# Weak-field magnetoconductance of a thin metal film: two derivations

## The problem and the result

Consider a thin film of a wiring metal that carries a submonolayer of heavy atoms and a few magnetic impurities. It is treated as a model system in which the heavy atoms cause spin-orbit scattering. The field $B$ is normal to the film, $\sigma$ is the sheet conductance, and $\Delta\sigma(B)=\sigma(B)-\sigma(0)$. SI units are used and the electron charge is $-e$ with $e>0$.

The symbols are:

- $\tau$: elastic lifetime, from all static scatterers
- $1/\tau_{so}$, $1/\tau_m$: total rates of spin-orbit and magnetic scattering
- $\tau_\varphi$: dephasing time
- $D=\langle v_x^2\rangle\tau$: diffusion constant
- $\nu$: density of states per area, energy and spin, so that $\sigma_0=2e^2\nu D$

The result is

$$\Delta\sigma=\frac{e^2}{2\pi^2\hbar}\left[\frac32 f\!\left(\frac{B_t}{B}\right)-\frac12 f\!\left(\frac{B_s}{B}\right)\right],\qquad f(x)=\psi\!\left(\tfrac12+x\right)-\ln x,$$

where $\psi$ is the digamma function, $B_i=\hbar/(4eD\tau_i)$, and

$$\frac1{\tau_t}=\frac1{\tau_\varphi}+\frac4{3\tau_{so}}+\frac2{3\tau_m},\qquad \frac1{\tau_s}=\frac1{\tau_\varphi}+\frac2{\tau_m}.$$

Both routes use these premises:

- Disorder is weak ($k_F v\tau\gg1$), and scattering is isotropic at uncorrelated sites.
- Spin and dephasing rates are small compared with $1/\tau$, and $B\ll\hbar/(4eD\tau)$.
- Electrons move in three dimensions inside the film, but diffuse across its thickness faster than any spin or phase relaxation. The magnetic length also exceeds the thickness.
- Magnetic moments are static classical vectors with random directions. Zeeman splitting and electron-electron interaction corrections are left out.

## Route A: crossed diagrams and pair eigenvalues

**A1. Orbital prefactor.** The retarded-advanced part of the Kubo formula is

$$\sigma=\frac{e^2\hbar}{2\pi\mathcal S}\,\mathrm{Tr}\left[v_xG^Rv_xG^A\right],\qquad G^{R,A}=\frac{1}{-\xi\pm i\gamma},\quad \gamma=\frac{\hbar}{2\tau},$$

with $\mathcal S$ the film area and $\xi$ the energy from the Fermi level. In the maximally crossed diagrams, the two lines visit the same scatterers in opposite order. They connect $\mathbf k$ to $\mathbf k'=-\mathbf k+\mathbf Q$ with small $\mathbf Q$, so $v_xv_x'=-v_x^2$.

Reversing one line turns the crossed series into a ladder. Without spin, each rung is $W=\hbar/(2\pi\nu\tau)$. Closing the energy contour around one pole gives, for the pair of lines between rungs,

$$W\Pi(Q)=\left\langle\frac1{1+i\tau\,\mathbf v\cdot\mathbf Q}\right\rangle\simeq1-\tau DQ^2 .$$

The geometric series is therefore $W/(\tau DQ^2)=\hbar C/(2\pi\nu\tau^2)$, with $C=1/(DQ^2)$. The four outer Green functions give

$$\nu\int_{-\infty}^{\infty}\frac{d\xi}{(\xi^2+\gamma^2)^2}=\frac{\pi\nu}{2\gamma^3}=\frac{4\pi\nu\tau^3}{\hbar^3}.$$

Diagrams with an extra impurity line that separates the two velocity vertices vanish at small $Q$, because each vertex then averages to zero over directions. Multiplying the factors gives, per spin channel,

$$\delta\sigma=-\frac{e^2D}{\pi\hbar}\int\frac{d^2Q}{(2\pi)^2}\,C(Q).$$

**A2. Spin.** Let a scatterer have the Born amplitude

$$M=a+ib\,(\hat{\mathbf k}'\times\hat{\mathbf k})\cdot\boldsymbol\sigma+\mathbf m\cdot\boldsymbol\sigma$$

for $\mathbf k\to\mathbf k'$, with real $a$, $b$ and $\mathbf m$. The reversed path scatters from $-\mathbf k'$ to $-\mathbf k$. This changes the sign of the cross product, and the Hermitian conjugate on the advanced line restores the sign of the $b$ term. Both lines thus carry the same operator. With isotropic averages, the scattering-in rate of the pair is

$$\frac1{\tau_0}-\frac{\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{3\tau_{so}}+\frac{\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{3\tau_m},\qquad \frac1\tau=\frac1{\tau_0}+\frac1{\tau_{so}}+\frac1{\tau_m},$$

where $1/\tau_0$ is the spin-independent rate. Scattering out minus scattering in leaves the spin decay operator

$$K=\frac1{\tau_{so}}\left(1+\frac{\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}3\right)+\frac1{\tau_m}\left(1-\frac{\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}3\right).$$

The ladder becomes $C=(DQ^2+1/\tau_\varphi+K)^{-1}$. Since $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ is $1$ in the triplet and $-3$ in the singlet, the two decay rates are the $1/\tau_t$ and $1/\tau_s$ stated above.

The spin sum over the path amplitude $A_p$ and the reversed amplitude $A_q$ is $\mathrm{Tr}(A_pA_q^\dagger)=\mathrm{Tr}[P(A_p\otimes A_q^\dagger)]$, where $P$ exchanges the two spins. It is $+1$ for each of the three triplet states and $-1$ for the singlet. Hence $C$ in A1 is replaced by $3C_t-C_s$.

**A3. Magnetic field.** The pair has charge $-2e$, so $\mathbf Q\to-i\nabla+2e\mathbf A/\hbar$. The eigenvalues of $Q^2$ are $(4eB/\hbar)(n+\tfrac12)$, with $eB/(\pi\hbar)$ states per area in each level. With $x=B_i/B$,

$$C_i(B)=\frac1{4\pi D}\sum_{n=0}^{N}\frac1{n+\frac12+x},\qquad C_i(0)=\frac1{4\pi D}\int_0^{N+1}\frac{dn}{n+x}.$$

Here $C_i$ denotes the sum over all modes, and both expressions cover the same range of $Q^2$. As $N\to\infty$, their difference tends to

$$C_i(B)-C_i(0)=-\frac{f(x)}{4\pi D}.$$

Inserting this in $\Delta\sigma=-(e^2D/\pi\hbar)\,[3\Delta C_t-\Delta C_s]$ gives the stated result.

## Route B: closed paths, enclosed areas and spin rotations

**B1. Enhanced return.** Start from $D=\int_0^\infty\langle v_x(0)v_x(t)\rangle\,dt$. A plane wave $\mathbf k$ is spread over energy with the Lorentzian $A_k(E)$ of half-width $\gamma$. The classical long-time probability of finding the electron in a state $\mathbf k'$ on the same shell is

$$p_0=\frac1{\nu\mathcal S}\int A_k^2\,dE=\frac1{2\pi\gamma\,\nu\mathcal S}=\frac{\tau}{\pi\hbar\nu\mathcal S}.$$

A path whose first and last scatterers lie at $\mathbf r_1$ and $\mathbf r_n$ interferes with its reversed partner. Their phase difference is $(\mathbf k+\mathbf k')\cdot(\mathbf r_1-\mathbf r_n)$. Diffusion for a time $t$ averages this phase factor to $e^{-DQ^2t}$ with $\mathbf Q=\mathbf k+\mathbf k'$, and diffusion across the thickness leaves only in-plane $\mathbf Q$. Summing over final states gives the extra probability of reversed velocity:

$$\delta p(t)=p_0\,\mathcal S\int\frac{d^2Q}{(2\pi)^2}e^{-DQ^2t}=\frac{\tau}{\pi\hbar\nu}\,\frac1{4\pi Dt}.$$

The last factor is the probability density for a closed path. Since $\delta D=-\langle v_x^2\rangle\int\delta p\,dt$ and $\delta\sigma=2e^2\nu\,\delta D$,

$$\delta\sigma=-\frac{2e^2D}{\pi\hbar}\int dt\,\frac{F(t)\,Z(t)\,e^{-t/\tau_\varphi}}{4\pi Dt}.$$

The factor $F$ describes the field and $Z$ the spin. Both equal 1 when field and spin scattering are absent.

**B2. Enclosed area.** The two directions around a loop of area $\mathcal A$ differ in phase by $2eB\mathcal A/\hbar$. Expand the loop's coordinates in Fourier series with coefficients $a_n,b_n$ for $x$ and $c_n,d_n$ for $y$. The diffusive path weight makes them independent Gaussian variables of variance $Dt/(\pi n)^2$, and

$$\mathcal A=\pi\sum_{n\ge1} n\,(a_nd_n-b_nc_n).$$

Gaussian integration gives one factor per $n$. By the product formula for $\sinh$,

$$F=\prod_{n=1}^\infty\left(1+\frac{z^2}{\pi^2n^2}\right)^{-1}=\frac z{\sinh z},\qquad z=\frac{2eBDt}{\hbar}.$$

**B3. Spin rotations.** Let the spin receive rotations $u=\cos\frac\delta2-i\sin\frac\delta2\,\hat{\mathbf n}\cdot\boldsymbol\sigma$ about random axes, at random times with mean rate $w$. The weight of the spin-dependent part is $s=\sin^2(\delta/2)$, so $ws$ is $1/\tau_{so}$ or $1/\tau_m$.

Let $U$ be the rotation along the path and $V$ that along the reversed path, and set $X=V^\dagger$. Averaging over initial spins and summing over final ones gives $Z=\frac12\langle\mathrm{Tr}\,UX\rangle$. A new rotation changes $U$ to $uU$. Spin-orbit coupling respects time reversal, so the reversed path undergoes $u^{-1}$ and $X\to uX$. A static moment acts with the same $u$ on both paths, so $X\to u^\dagger X$.

Let $T=\langle\mathrm{Tr}\,UX\rangle$ and $S=\langle\mathrm{Tr}\,U\,\mathrm{Tr}\,X\rangle$. The Pauli matrices obey

$$\sum_i\mathrm{Tr}(\sigma_iU\sigma_iX)=2\,\mathrm{Tr}\,U\,\mathrm{Tr}\,X-\mathrm{Tr}\,UX,$$
$$\sum_i\mathrm{Tr}(\sigma_iU)\,\mathrm{Tr}(\sigma_iX)=2\,\mathrm{Tr}\,UX-\mathrm{Tr}\,U\,\mathrm{Tr}\,X.$$

With $\epsilon=-1$ for spin-orbit and $\epsilon=+1$ for magnetic rotations, the average over axes gives

$$T'=(1-s)T+\frac{\epsilon s}3(2S-T),\qquad S'=(1-s)S+\frac{\epsilon s}3(2T-S).$$

Thus $T+S$ decays at the rate $ws(1-\epsilon/3)$ and $T-S$ at $ws(1+\epsilon)$. The starting values are $T=2$ and $S=4$. When both mechanisms act,

$$Z(t)=\frac32\,e^{-\left(\frac4{3\tau_{so}}+\frac2{3\tau_m}\right)t}-\frac12\,e^{-2t/\tau_m}.$$

**B4. Time integral.** Subtract the zero-field value and use $t/\tau_i=2xz$ with $x=B_i/B$. Each exponential then contributes

$$\int_0^\infty dz\left(\frac1z-\frac1{\sinh z}\right)e^{-2xz}.$$

To identify this integral, put $y=2z$ and use

$$\psi\!\left(\tfrac12+x\right)=\int_0^\infty\!dy\left[\frac{e^{-y}}y-\frac{e^{-xy}}{2\sinh(y/2)}\right],\qquad \ln x=\int_0^\infty\!dy\,\frac{e^{-y}-e^{-xy}}y .$$

Their difference is the integral above, which is therefore $f(x)$. The factor in front is $(2e^2D/\pi\hbar)/(4\pi D)=e^2/(2\pi^2\hbar)$, and the stated result follows again.

## Limits and a worked film

For large $x$, small $z$ dominates the integral. There the bracket is $z/6$, so $f(x)\to1/(24x^2)$. In terms of $f(B_\varphi/B)$, with $B_\varphi=\hbar/(4eD\tau_\varphi)$, the limiting prefactors are:

- **No spin scattering:** $B_t=B_s=B_\varphi$, and the prefactor is $1$.
- **Strong spin-orbit scattering, no magnetic scattering:** $B_t\gg B$ removes the triplet term, and the prefactor is $-\tfrac12$.
- **Strong magnetic scattering:** $B_t$ and $B_s$ both far exceed $B$, and the prefactor is $0$.

At low field,

$$\Delta\sigma\simeq\frac{e^2}{2\pi^2\hbar}\,\frac{B^2}{48}\left(\frac3{B_t^2}-\frac1{B_s^2}\right),$$

so the curvature is negative when $B_t>\sqrt3\,B_s$. Without magnetic scattering, this means $\tau_{so}<$ 1.82 $\tau_\varphi$.

For the model film, the assumed parameters are $D=$ 20 cm²/s, $\tau=$ 0.01 ps, $\tau_\varphi=$ 20 ps, $\tau_{so}=$ 1 ps, $\tau_m=$ 200 ps and a thickness of 10 nm. They give $B_t=$ 114 mT and $B_s=$ 4.94 mT. The cut-off field $\hbar/(4eD\tau)$ is 8.23 T, more than fifty times $B_t$ and every field in the table. The conductance unit $G_0=e^2/(2\pi^2\hbar)$ is 1.23 × 10⁻⁵ S.

For comparison, the middle column omits the heavy atoms by setting $1/\tau_{so}=0$ and keeping the other parameters.

| $B$ (mT) | $\Delta\sigma/G_0$, no heavy atoms | $\Delta\sigma/G_0$, with heavy atoms |
|---|---|---|
| 2 | 0.00923 | −0.00331 |
| 10 | 0.152 | −0.0586 |
| 50 | 0.886 | −0.373 |

In this model, the heavy atoms reverse the sign at all three fields. At 10 mT the film with heavy atoms has $\Delta\sigma=$ −7.23 × 10⁻⁷ S.

How does the sign of the magnetoconductance depend on the field and on the strength of spin-orbit scattering? The plot shows $\Delta\sigma/G_0$ against $B$ without heavy atoms and for $\tau_{so}=$ 10 ps and 1 ps, with $D=$ 20 cm²/s, $\tau_\varphi=$ 20 ps and $\tau_m=$ 200 ps held fixed. Over this range the curve without heavy atoms stays positive and the one for the shortest $\tau_{so}$ stays negative, while the intermediate curve first dips below zero and then turns positive at higher field.

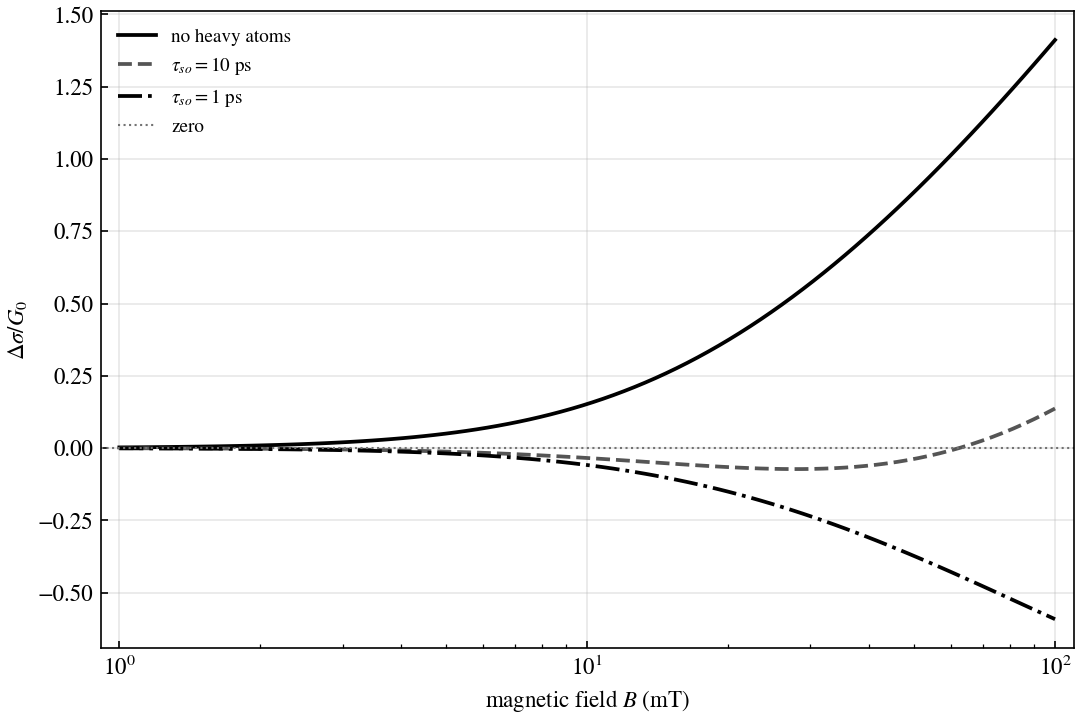

## What each route assumes

Both routes rest on the premises listed at the start and describe dephasing by a single rate $1/\tau_\varphi$. They differ in the following points.

**Route A** assumes the Kubo formula, Born amplitudes and the crossed-diagram series at small $Q$. The field enters through the pair's Landau levels, and the spin through the eigenvalues of $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$.

**Route B** assumes classical diffusive paths with Gaussian weights, and interference between each path and its reversed partner. The spin rotations are independent of the loop's shape and occur at random times about isotropic axes. The field enters through the distribution of enclosed areas, and the spin through the decay of two traces.